Student: The claim is that a p-type metal-insulator-semiconductor capacitor in deep depletion obeys

C/C_ox = [1 + 2C_ox²(V_G − V_FB)/(qε_s N_A)]^(−1/2).   (1)

Before I accept that square root, I want the symbols defined and the premises stated.

Lecturer: Take a planar stack of a metal gate, an oxide of thickness t_ox and p-type silicon, with x measured from the oxide-silicon interface into the silicon. Charges, energies and capacitances are per unit area. The elementary charge q is positive, ε_ox and ε_s are the constant absolute permittivities of oxide and silicon, and C_ox = ε_ox/t_ox. The acceptors have a uniform density N_A and are all ionised. The oxide passes no current, its charge is a fixed sheet Q_f at the interface, and no traps change their charge.

The holes, of density p(x), are exchanged with a back contact and settle at each gate voltage V_G, measured from that contact. The silicon is thick enough to end in a neutral, field-free bulk. Finally, it contains no conduction electrons, so there is no inversion charge at any voltage considered. That is what deep depletion means here.

Student: Which capacitance is C? If charge is not proportional to voltage, the ratio and the derivative differ.

Lecturer: It is the derivative. Call the net charge of the silicon −Q. Neutrality puts Q − Q_f on the gate, and since Q_f is fixed, C = dQ/dV_G. The electrostatic potential drops by V_G − φ_ms from gate to bulk, where qφ_ms is the work function of the gate minus that of the silicon. At flat band the silicon holds neither charge nor field, so the whole drop lies across the oxide and equals −Q_f/C_ox. The flat-band voltage is therefore

V_FB = φ_ms − Q_f/C_ox.   (2)

I write V = V_G − V_FB and treat V ≥ 0, with derivatives at V = 0 taken from above.

First derivation: Poisson's equation

Student: You cannot solve for the potential until you know where the holes are.

Lecturer: In this route I postulate it. The depletion approximation sets p = 0 for 0 < x < W and p = N_A beyond a sharp edge at W, so Q = qN_A W. With the potential ψ measured from the bulk, Poisson's equation in the depleted layer reads

d²ψ/dx² = qN_A/ε_s.

Both ψ and dψ/dx vanish at x = W, where the layer joins the bulk. One integration gives dψ/dx = −qN_A(W − x)/ε_s, and a second gives ψ = qN_A(W − x)²/(2ε_s). The band bending, which is the value of ψ at the interface, is

ψ_s = qN_A W²/(2ε_s).   (3)

By Gauss's law the gate charge makes a uniform field (Q − Q_f)/ε_ox in the oxide, and hence a drop (Q − Q_f)/C_ox. The potential is continuous, so the drops add: V_G − φ_ms = (Q − Q_f)/C_ox + ψ_s. With (2) this becomes

V = Q/C_ox + ψ_s = qN_A W/C_ox + qN_A W²/(2ε_s).   (4)

Student: That is a quadratic in W. It has two roots, and it is not yet a capacitance.

Lecturer: Introduce a length and a voltage,

ℓ = ε_s/C_ox,   V_0 = qε_s N_A/(2C_ox²).

Then (4) reads V/V_0 = 2(W/ℓ) + (W/ℓ)². Adding 1 to both sides completes the square: (1 + W/ℓ)² = 1 + V/V_0. A width cannot be negative, which selects the root

W = ℓ[√(1 + V/V_0) − 1].   (5)

Since qN_A ℓ = 2C_ox V_0, the charge is Q = 2C_ox V_0[√(1 + V/V_0) − 1]. Its derivative is

C = dQ/dV = C_ox/√(1 + V/V_0).   (6)

Insert V_0 and you have (1).

Student: I expected two capacitors in series, and you never used that rule.

Lecturer: It follows from (5) and (6): 1/C = (1 + W/ℓ)/C_ox = 1/C_ox + W/ε_s. The full width W appears because an increment of charge is added at the edge of the layer. For the ratio of voltage to charge, (4) gives V/Q = 1/C_ox + W/(2ε_s) instead, because the centroid of the whole charge lies at W/2.

Second derivation: minimum energy

Student: My real objection is the sharp edge. You put it in by hand, and a smeared hole profile might give another law.

Lecturer: Then we start again, with no edge and no equation for the potential. Let p(x) be any profile with p ≥ 0. My new premise is that the holes take the profile that minimises the field energy minus the work supplied to the field, with no term for their thermal motion.

Let D(x) be the electric displacement in the silicon, positive along x. The field energy is (Q − Q_f)²/(2C_ox) in the oxide and ∫D²/(2ε_s) dx in the silicon. For each unit of charge moved to the gate the source does work V_G, of which φ_ms pays for the difference of work functions. The quantity to minimise at fixed V_G is thus

(Q − Q_f)²/(2C_ox) + ∫D²/(2ε_s) dx − (V_G − φ_ms)(Q − Q_f).

On expanding, the terms linear in Q add up to −(V_G − φ_ms + Q_f/C_ox)Q, which is −VQ by (2). Dropping the terms that do not depend on the holes leaves

Φ = Q²/(2C_ox) + ∫D²/(2ε_s) dx − VQ.   (7)

The uncharged state has Φ = 0, and for V ≥ 0 any state with Q < 0 has Φ > 0. We may therefore restrict the search to Q ≥ 0.

Student: It is still a search over all functions p(x).

Lecturer: One inequality settles it. Hold Q fixed for the moment. Gauss's law gives dD/dx = q(p − N_A), and since D vanishes in the bulk and the silicon holds the charge −Q, it starts from D(0) = Q. The hole density cannot be negative, so D cannot fall faster than at the rate qN_A:

D(x) ≥ Q − qN_A x.   (8)

The right side is positive up to the depth a = Q/(qN_A). For x < a, then, D² is at least (Q − qN_A x)², and for x > a it is at least zero. Hence

∫D²/(2ε_s) dx ≥ ∫₀ᵃ (Q − qN_A x)²/(2ε_s) dx = Q³/(6qε_s N_A).

Equality requires D = Q − qN_A x up to a and D = 0 beyond, which means p = 0 up to a and p = N_A beyond. The sharp edge has come out as the minimiser.

Student: Let me try a smeared profile, N_A − p = N_A exp(−x/a). It holds the same charge.

Lecturer: It has D = Q exp(−x/a), so its field energy in the silicon is Q²a/(4ε_s) = Q³/(4qε_s N_A). That is 3/2 times the minimum.

With the best profile, Φ = U(Q) − VQ, where

U(Q) = Q²/(2C_ox) + Q³/(6qε_s N_A).   (9)

Now minimise over Q. With primes for derivatives with respect to Q, the stationary point satisfies

V = U′ = Q/C_ox + Q²/(2qε_s N_A).   (10)

For Q ≥ 0 we have U″ > 0, so this is the unique minimum. Differentiating (10) with respect to V gives 1 = U″ dQ/dV, so the inverse capacitance is the curvature of the energy:

1/C = U″ = 1/C_ox + Q/(qε_s N_A).   (11)

Student: And now you need the root of the quadratic after all, to eliminate Q.

Lecturer: Square (11) instead:

1/C² = 1/C_ox² + [2/(qε_s N_A)]·[Q/C_ox + Q²/(2qε_s N_A)].

The last bracket is V, by (10). Therefore

1/C² = 1/C_ox² + 2(V_G − V_FB)/(qε_s N_A).   (12)

Multiply by C_ox², raise to the power −1/2 with C positive, and you have (1) again.

Student: So 1/C² is linear in the gate voltage. But the oxide takes part of every added volt. Why is it missing from the slope?

Lecturer: Since 1/C² = (U″)² and dV = U″ dQ, the slope is d(1/C²)/dV = 2U″U‴/U″ = 2U‴. The oxide energy is quadratic in Q and has no third derivative. The silicon energy is cubic, so its third derivative is a constant, and the plot is a straight line. Its slope gives the doping:

N_A = 2/[qε_s d(1/C²)/dV_G].   (13)

The oxide sets the position of the line. By (12), the line passes through 1/C_ox² at V_G = V_FB, and its extrapolation reaches zero at V_G = V_FB − V_0. Reading that intercept as the flat-band voltage would put it too low by V_0.

What each route assumes

Student: Both routes end at the same formula. What did each one take for granted?

Lecturer: They share the opening premises: a planar stack, constant permittivities, uniform ionised acceptors, fixed oxide charge, no leakage, no changing traps, holes that keep up with the gate, no electrons, and V ≥ 0. Both use Gauss's law.

The first route adds the hole profile as a postulate, and uses the continuity of the potential to add the voltage drops. It needs no statement about energy. Uniform doping enters it as the constant curvature of ψ.

The second route adds a minimum principle without thermal motion, together with the constraint p ≥ 0. It assumes no shape for the hole profile and derives the edge. Uniform doping enters it through the straight line in (8), which makes U a cubic.

Their agreement shows that the postulate of the first route is the minimum-energy state of the second. It does not test the premises they share.

Student: Then give me a case with numbers, so that I can press on those premises.

Lecturer: Take silicon with N_A = 10¹⁵ cm⁻³ at 300 K and a relative permittivity of 11.7 (compiled value, Ioffe Institute). Let the oxide be 100 nm of SiO₂, modelled with an assumed relative permittivity of 3.9, so the results belong to this model capacitor. Then C_ox = 34.5 nF/cm², ℓ = 300 nm and V_0 = 69.6 mV. Equations (5) and (6) give:

V = 1 V:  W = 0.876 µm,  C/C_ox = 0.255,  (C_ox/C)² = 15.4
V = 2 V:  W = 1.34 µm,  C/C_ox = 0.183,  (C_ox/C)² = 29.7
V = 5 V:  W = 2.26 µm,  C/C_ox = 0.117,  (C_ox/C)² = 72.8
V = 10 V:  W = 3.31 µm,  C/C_ox = 0.0831,  (C_ox/C)² = 144.7

The last column rises at the constant rate 1/V_0 = 14.4 per volt.

Student: You quote a temperature T, yet neither route lets the holes move thermally. What does that omission cost?

Lecturer: Give them the Boltzmann distribution p = N_A exp(−ψ/V_T), where V_T = k_B T/q = 25.9 mV and k_B is Boltzmann's constant. Poisson's equation becomes d²ψ/dx² = (qN_A/ε_s)[1 − exp(−ψ/V_T)]. Multiply by dψ/dx, integrate from the bulk to the interface, and use Q = −ε_s dψ/dx at x = 0:

Q² = 2qε_s N_A {ψ_s − V_T[1 − exp(−ψ_s/V_T)]}.   (14)

For ψ_s ≫ V_T, drop the exponential to get ψ_s = Q²/(2qε_s N_A) + V_T. The balance V = Q/C_ox + ψ_s then becomes (10) with V − V_T in place of V. The line (12) keeps its slope and moves to higher voltage by V_T. At V = 1 V this raises C/C_ox from 0.255 to 0.258.

Near flat band, expand (14) to second order in ψ_s instead. It gives Q = ε_s ψ_s/L_D, with the Debye length L_D = √(ε_s V_T/(qN_A)) = 129 nm. Thus 1/C = 1/C_ox + L_D/ε_s at V = 0, and C/C_ox is 0.699 where (1) gives 1. With thermal holes, the slope for (13) is therefore to be taken where ψ_s ≫ V_T.

Keeping all of (14) in the balance V = Q/C_ox + ψ_s joins the two limits, as the plot of (C_ox/C)² shows for our capacitor with N_A = 10¹⁵ cm⁻³, t_ox = 100 nm and T = 300 K. The curve for thermal holes starts at 2.05 at flat band, where the line (12) starts at 1, and at first rises more slowly. It crosses that line and, within a few tenths of a volt, settles on the parallel line shifted by V_T = 25.9 mV, whose slope gives the true doping.

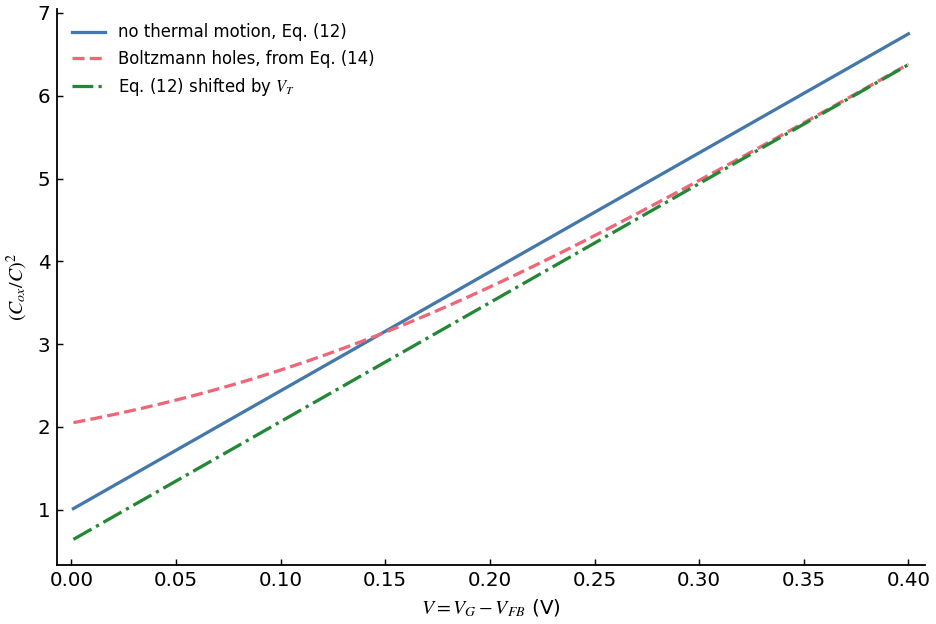

Student: The missing electrons trouble me more. At V = 10 V, equation (3) gives a band bending of 8.46 V, while the band gap is 1.12 eV (compiled value, Wing 2021). The conduction-band edge at the interface then lies below the bulk Fermi level, and in equilibrium electrons would fill it.

Lecturer: That is why the ramp has to be fast: the electrons must first be supplied. As a model, let their sole source be generation in the depleted layer, at an assumed uniform rate G = 10¹⁵ cm⁻³ s⁻¹. Start at flat band with none, and let them collect at the interface as a sheet of charge −Q_n. That sheet adds to Q_f, so by (2) it raises V_FB by ΔV = Q_n/C_ox. A small probing signal too fast to change Q_n then sees (1) with V − ΔV in place of V.

The sheet narrows the depleted layer, so throughout a rising ramp of duration τ the width stays at or below the value W_end that (5) gives for the final voltage. Hence

ΔV ≤ qGW_end τ/C_ox.   (15)

A ramp of 10⁴ V/s reaches V = 10 V in τ = 1 ms, which gives ΔV ≤ 1.54 mV. By (12), 1/C² is proportional to V + V_0, so the electrons lower its final value by the fraction ΔV/(V + V_0), here at most 1.5 × 10⁻⁴. In this model, a ramp is fast enough for (1) to hold at its final voltage when qGW_end τ/C_ox ≪ V + V_0.